Question: Where does the scaled particle cavity work come from, and why is it all entropy at a density maximum?

I want to model N₂ dissolved in wafer rinse water at 277 K, with the density maximum of the liquid assumed to lie at that temperature. The first step is to open a cavity for the molecule, and the scaled particle formula I have for the work is

W/kT = −ln(1 − η) + 3η(y + y²)/(1 − η) + (9/2)η²y²/(1 − η)² + Pv/kT,

where η is the packing fraction of the solvent and y is the ratio of the solute diameter to the solvent diameter. Which parts of this follow from statistical mechanics, and which are assumed? Which volume is v, and which pressure is P? And how does one get from here to the statement that the cavity costs entropy but no enthalpy at the density maximum? I would like to see every step, and one set of numbers.

Answer

The first three terms are the Taylor expansion, through y², of the work needed for a cavity too small to hold two solvent centres. The last term is the work against the pressure imposed on the liquid, with v the volume of the solute sphere. Joining these two limits by a single cubic in y is an assumption. The enthalpy that follows is Pv plus a term proportional to the thermal expansion coefficient, and that second term vanishes at a density maximum.

1. Premises and conventions

(A) The solvent is a classical, homogeneous fluid of N molecules at temperature T and pressure P, taken in the thermodynamic limit. Each molecule has a centre, and no two centres can come closer than a distance σ. Outside this hard core the molecules may attract one another, with forces that may depend on their orientations. The pair distribution function g(s) of the centres, at separation s, has a finite upper bound gₘ. The number density ρ(T, P) is taken as known. The packing fraction, which is the fraction of space filled by the cores, is

η = πρσ³/6, with 0 < η < 1.   (1)

(B) The solute is a hard sphere of diameter d held at a fixed point. Its whole effect is to forbid solvent centres to lie at a distance less than r = (σ + d)/2 from that point. With y = d/σ, the radius and the volume of this exclusion sphere are

r = σ(1 + y)/2,   Vₓ = 4πr³/3 = (πσ³/6)(1 + y)³.   (2)

Any radius r ≥ 0 defines an exclusion sphere, so I let y run from −1 upward. The value y = −1 means no cavity, y = 0 is a point solute, and y = 1 is a solute the size of a solvent core.

(C) For a macroscopic cavity the work is the pressure work PVₓ plus terms that grow no faster than the surface area. Hence W/Vₓ tends to P as y → ∞.

(D) For all y ≥ 0, the work is represented by a cubic polynomial in y that has the correct expansion through y² at y = 0 and obeys the limit in (C). This is the scaled particle assumption.

(E) The diameters σ and d do not depend on temperature.

Throughout, k is Boltzmann's constant. The work W is the change in Gibbs energy when the cavity is made reversibly at constant N, T and P, and H and S are the changes in enthalpy and entropy in the same process, so that W = H − TS. Because the solute is held fixed, none of them contains a contribution from its translation. All three refer to one cavity, and molar values follow on multiplying by the Avogadro constant.

2. The work is the logarithm of a probability

Let X stand for the positions and orientations of all the solvent molecules, U(X) for their potential energy and V for the volume of the system. The Gibbs energy of the pure solvent is −kT ln Z, where

Z = ∫dV exp(−PV/kT) ∫dX exp(−U/kT),

apart from a factor, containing the momentum integrals, that is the same with and without the solute.

By (B), adding the solute multiplies the integrand by 0 if any centre lies in the exclusion sphere and by 1 if none does. Call the resulting integral Z′. The ratio Z′/Z is the statistical weight of the configurations with an empty sphere divided by the weight of all configurations. It is therefore the probability p₀ that, in the pure solvent, a given sphere of radius r contains no centre. Subtracting the two Gibbs energies gives

W = −kT ln(Z′/Z) = −kT ln p₀.   (3)

To find p₀, let pₙ be the probability that the sphere contains n centres. Two sums over these probabilities are known. They add up to 1, and since the fluid is homogeneous, the mean number of centres is the density times the volume. With (1) and (2),

Σ pₙ = 1,   ⟨n⟩ = Σ n pₙ = ρVₓ = η(1 + y)³.

Subtract the first sum from the second. The term n = 0 contributes −p₀ and the term n = 1 cancels, so ⟨n⟩ − 1 = −p₀ + p₂ + 2p₃ + … . Solving for p₀,

p₀ = 1 − η(1 + y)³ + D,   D = p₂ + 2p₃ + 3p₄ + … .   (4)

The remainder D collects the configurations with two or more centres in the sphere.

3. Small cavities

Suppose that y ≤ 0, which means 2r ≤ σ. Any two points inside the sphere are then less than σ apart, so by (A) the sphere cannot contain two centres. Every term of D is zero, and (3) and (4) give

W/kT = −ln[1 − η(1 + y)³]   for −1 ≤ y ≤ 0.   (5)

The attractions between solvent molecules enter this result through the density they produce and in no other way.

Differentiate (5) twice with respect to y at fixed η:

∂(W/kT)/∂y = 3η(1 + y)²/[1 − η(1 + y)³],

∂²(W/kT)/∂y² = 6η(1 + y)/[1 − η(1 + y)³] + 9η²(1 + y)⁴/[1 − η(1 + y)³]².

Now set y = 0. The Taylor expansion of (5) begins a₀ + a₁y + a₂y², where a₀ is the value, a₁ the first derivative and a₂ half the second derivative:

a₀ = −ln(1 − η),

a₁ = 3η/(1 − η),

a₂ = 3η/(1 − η) + (9/2)η²/(1 − η)².   (6)

4. The same three coefficients hold for positive y

A solute with a positive diameter has y > 0, where two centres fit into the sphere and D need not vanish. To use (6) on that side, we must show that D starts no earlier than at order y³.

The number of pairs among n centres is n(n − 1)/2, and for n ≥ 2 this is at least n − 1, the weight of pₙ in D. Therefore

0 ≤ D ≤ M,

where M = ⟨n(n − 1)/2⟩ is the mean number of pairs in the sphere.

By the definition of the pair distribution function, M is ρ²/2 times the integral of g over two positions, both inside the sphere. The factor 1/2 counts each pair once. Fix the vector that joins the two positions, and let its length be s. The first position must lie in the sphere, and it must also lie in a copy of the sphere shifted by that vector. The volume open to it is thus the overlap of two spheres of radius r whose centres are s apart. This overlap consists of two equal caps. Slicing one cap into discs at distance z from the centre of its sphere, with z running from s/2 to r, gives

Ω(s) = 2∫π(r² − z²) dz = (π/12)(4r + s)(2r − s)².

The overlap vanishes for s ≥ 2r, and g vanishes for s < σ. Hence

M = (ρ²/2) ∫4πs² g(s) Ω(s) ds,   with s from σ to 2r.

Substitute s = σ(1 + t), so that t runs from 0 to y. By (2), 4r + s = σ(3 + 2y + t) and 2r − s = σ(y − t). The constant factors combine to π²ρ²σ⁶/6, which is 6η² by (1). Replacing g by its upper bound leaves the integral of a polynomial:

M ≤ 6η²gₘ ∫(1 + t)²(3 + 2y + t)(y − t)² dt

= 6η²gₘ [y³ + (5/4)y⁴ + (1/2)y⁵ + (1/12)y⁶].   (7)

So D is at most of order y³. For small positive y, equations (3) and (4) can be written

W/kT = −ln[1 − η(1 + y)³] − ln{1 + D/[1 − η(1 + y)³]}.

The denominator under D tends to 1 − η, which is positive, so the second logarithm is also at most of order y³. The expansion of W/kT through y² is therefore given by (6) on both sides of y = 0. Up to here, (A) and (B) are all that has been used.

5. The cubic

Premise (D) now sets

W/kT = a₀ + a₁y + a₂y² + a₃y³   for y ≥ 0,

with a₀, a₁ and a₂ taken from (6). The remaining coefficient comes from (C). Divide W by the volume Vₓ in (2) and let y grow. The lower powers drop out, and the ratio tends to kTa₃/(πσ³/6). Setting this equal to P gives a₃ = Pπσ³/(6kT). Since σy = d, the cubic term is

a₃y³ = Pv/kT,   with v = πd³/6.

The term a₁y and the first part of a₂y² share the factor 3η/(1 − η). Collecting them gives the formula in the question:

W = kT w(η, y) + Pv,   (8)

w(η, y) = −ln(1 − η) + 3η(y + y²)/(1 − η) + (9/2)η²y²/(1 − η)².   (9)

This identifies both symbols you asked about. The pressure P is the one imposed on the liquid, the same that appears in Z and in (C). The volume v is that of the solute sphere. Using the exclusion volume Vₓ in its place would add P(πσ³/6)(1 + 3y + 3y²) to W and would spoil the three coefficients already fixed by (6).

The dilute limit checks the coefficients. To first order in η, equation (9) is η(1 + 3y + 3y²). In the same limit P = ρkT, so that Pv/kT = ηy³. The sum is η(1 + y)³ = ρVₓ. For independent molecules the number of centres in the sphere follows a Poisson distribution, with p₀ = exp(−ρVₓ), and (3) then gives the same result.

6. Enthalpy and entropy

Since W is a difference of Gibbs energies at the same T and P, the entropy and the enthalpy of the process are

S = −∂W/∂T,   H = W + TS = −T² ∂(W/T)/∂T.

Here and below, temperature derivatives are taken at constant P.

By (E), y and v do not change with temperature. The temperature therefore enters (8) in two places: through the factor kT, and through the density contained in η. Define the thermal expansion coefficient of the pure solvent by

α = −(1/ρ) ∂ρ/∂T.

With σ constant, η is proportional to ρ, so that

∂η/∂T = −αη.

We also need the derivative of (9) with respect to η. The derivative of −ln(1 − η) is 1/(1 − η), that of η/(1 − η) is 1/(1 − η)², and that of η²/(1 − η)² is 2η/(1 − η)³. Multiplying the result by η defines the dimensionless quantity

B = η ∂w/∂η = η/(1 − η) + 3η(y + y²)/(1 − η)² + 9η²y²/(1 − η)³.   (10)

For y ≥ 0 the first term is positive and the others are positive or zero, so B > 0. The same holds for the terms of (9), so w > 0. By the chain rule,

∂w/∂T = −αB.   (11)

Differentiating (8), in which Pv is constant, now gives the entropy:

S = −kw + kTαB.   (12)

Adding TS to (8) cancels the term kTw and leaves the enthalpy:

H = kT²αB + Pv = kT²αη ∂w/∂η + Pv.   (13)

The two parts of (12) have different origins. The part −kw is what the derivative would give if the density were frozen, and it is negative. The part kTαB comes from the change of density with temperature: a liquid that expands on heating has a smaller w, by (11). This second part contributes the same amount, kT²αB, to TS and to H, and so it cancels from W = H − TS. The expansion coefficient thus controls how the work is divided, while the work itself is fixed by T, P, the density and the two diameters.

7. At the density maximum

Let the density at the given pressure be a smooth function of T with a maximum at T₀, where its second derivative is negative. At T₀ the first derivative vanishes, so α = 0, and (12) and (13) reduce to

H = Pv,   S = −kw,   W = −T₀S + Pv.   (14)

The enthalpy's share of the work is then H/W = Pv/(kT₀w + Pv). If the pressure term is dropped, which requires Pv ≪ kT₀w, the enthalpy is zero and W = −T₀S. This is the sense in which the cost is purely entropic at the density maximum.

Because B is positive, H − Pv has the sign of α. It is negative just below T₀, where the liquid contracts on heating, and positive just above. The slope of this crossing is the heat capacity change C = ∂H/∂T. Differentiating (13), and using ∂η/∂T = −αη once more for the dependence of B on temperature, gives

C = kB(2Tα + T² ∂α/∂T) − kT²α²η ∂B/∂η.

At T₀ the terms containing α as a factor vanish, and

C = kT₀²B ∂α/∂T.   (15)

At that temperature ∂α/∂T = −(1/ρ) ∂²ρ/∂T², which is positive, so C > 0. To first order in T − T₀ the enthalpy is H = Pv + C(T − T₀). Keeping the pressure term therefore moves the zero of H below the density maximum, to this order by

ΔT = Pv/C.   (16)

Equation (11) shows that w has its maximum at T₀, together with the density. The work itself is still rising with temperature there, since ∂W/∂T = −S = kw > 0.

The range of these results is that of their premises. Equations (3) to (7) rest on (A) and (B). The work (8) holds for y ≥ 0 and needs (C) and (D) as well. Equations (11) to (16) need (E) in addition. By (B), all of them describe the making of the cavity, with no attraction between solute and solvent included.

8. Numbers for a model of N₂ in water at 277 K

Take a pressure of 100 kPa and a solvent molecular mass of 18 amu. For the water-like liquid, assume a core diameter σ = 0.28 nm and a maximum mass density of 1000 kg/m³, reached at T₀ = 277 K. Assume also that between 273 K and 281 K its number density follows

ρ(T) = ρ₀[1 − b(T − T₀)²],

with an assumed curvature b = 8 × 10⁻⁶ K⁻². For the sphere that stands for N₂, assume d = 0.37 nm. Every result below belongs to this model.

The maximum number density is the mass density divided by the molecular mass, ρ₀ = 33.5 nm⁻³. Equation (1) then gives η = 0.385 at T₀, and the diameter ratio is y = 1.32. The three terms of (9), in the order written, add up to

w = 0.485 + 5.750 + 3.068 = 9.303.

The solute volume is v = 0.0265 nm³, so Pv/kT₀ = 6.93 × 10⁻⁴, which is less than a thousandth. From (8) and (14), the molar values at 277 K are

W = 21.43 kJ/mol,

H = Pv = 1.60 J/mol,

S = −77.4 J/(mol K).

The enthalpy makes up a fraction 7.5 × 10⁻⁵ of the work, and the rest is −T₀S. By (3), this work corresponds to a probability p₀ = 9.1 × 10⁻⁵ of finding the exclusion sphere empty in the pure model liquid.

Away from T₀, the assumed density law gives

α = 2b(T − T₀)/[1 − b(T − T₀)²],

so that ∂α/∂T = 2b at T₀. Equation (10) gives B = 19.9 there, and (15) gives C = 204 J/(mol K). By (16), the enthalpy passes through zero ΔT = 0.0078 K below the density maximum.

Evaluating (8), (12) and (13) at the two ends of the temperature interval, each with its own η and α, gives

At 273 K: α = −6.4 × 10⁻⁵ K⁻¹, W = 21.11 kJ/mol, H = -0.79 kJ/mol, −TS = 21.90 kJ/mol.

At 281 K: α = 6.4 × 10⁻⁵ K⁻¹, W = 21.73 kJ/mol, H = 0.84 kJ/mol, −TS = 20.89 kJ/mol.

Across this interval the enthalpy of the model cavity changes sign and rises by 1.63 kJ/mol. The entropic cost −TS falls by 1.01 kJ/mol, which leaves a rise of 0.62 kJ/mol in the work.

Equations (12) and (13) divide the work between entropy and enthalpy, and the figure follows this division with temperature for the model cavity at P = 100 kPa and y = 1.32, with W(T₀) = 21.43 kJ/mol subtracted from both W and −TS to bring them onto the scale of H. The enthalpy passes through zero only 0.0078 K below the density maximum, and at that point the curves for W and −TS cross, so that the whole cost is entropic. The work keeps rising through T₀, because H grows faster than −TS falls.

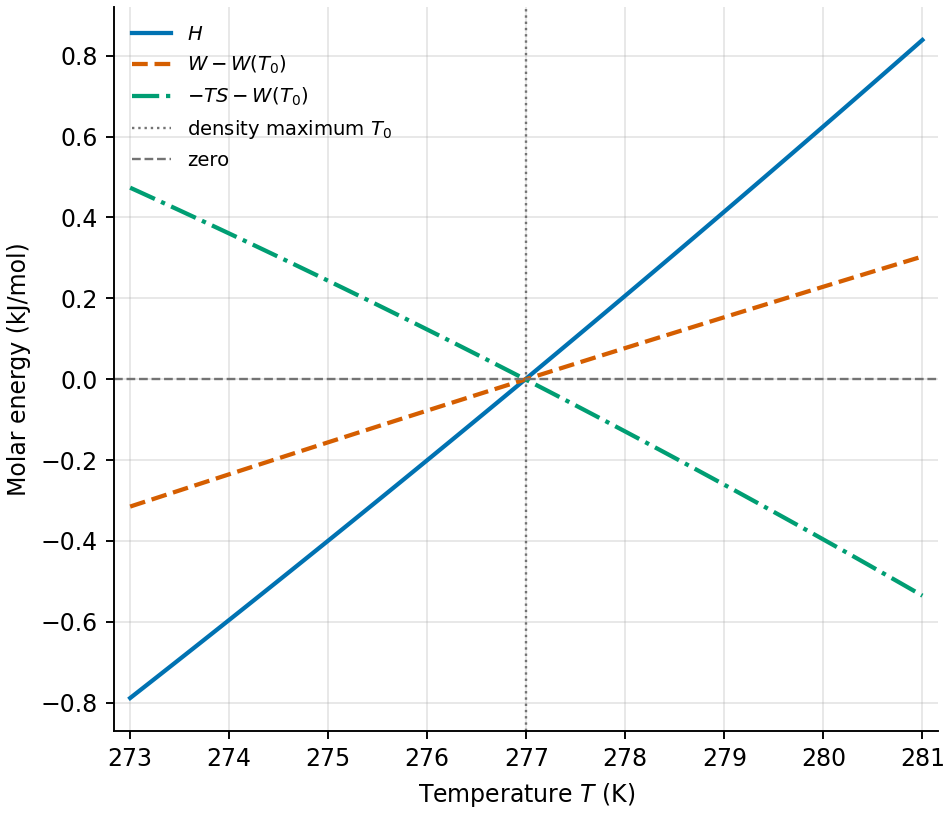

